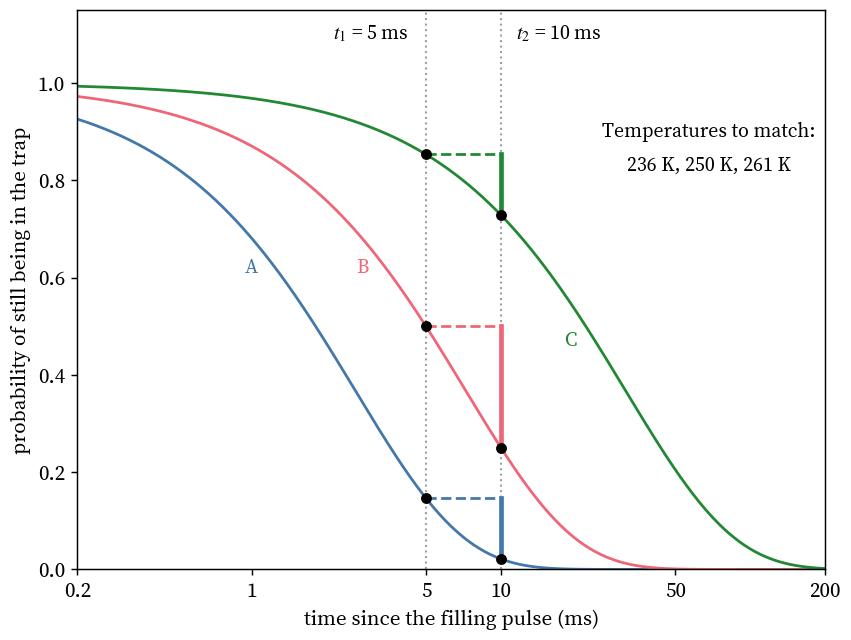

**Left edge, 0.2 ms.** Follow one electron, caught by the filling pulse in a model silicon trap: a single 0.5 eV level, with recapture neglected. Each curve is its survival at one temperature. Heating speeds emission, which settles the matching. On the hottest curve the electron already has a visible chance of having left.

**Dots on the $t_1$ line.** Call the height here $u$. If the electron is still trapped, it has no memory of the wait: its chance of surviving the next 5 ms is again $u$. Each dot on the $t_2$ line therefore sits at the square of its partner's height.

**Thick bar on B.** The bar is the probability that the electron leaves between the gates, $u(1-u)$. No temperature can make it longer than this one. With dilute traps, the capacitance difference between the gates is proportional to it, so B marks the peak of the two-gate spectrum.

**Thick bars on A and C.** Compare their lengths. On A the electron seldom reaches $t_1$, but if it does, it probably leaves before $t_2$. On C it usually reaches $t_1$, then usually stays. Exchanging $u$ and $1-u$ exchanges these two histories and leaves the signal unchanged. Against B's bar, both mark the half-height points of the peak.

**Height 0.5, across all three curves.** Read the electron's median escape times. The outer two differ by a factor of about 12, so with a rate proportional to $T^2e^{-E/kT}$,

$$E\approx k\,\frac{\ln 12-2\ln(261/236)}{1/236-1/261}\approx0.5\ \text{eV},$$

with temperatures in kelvin. The two horizontal gaps at this height are unequal on the logarithmic axis. The wider one belongs to the cold side of the peak, which is also the longer side in kelvin.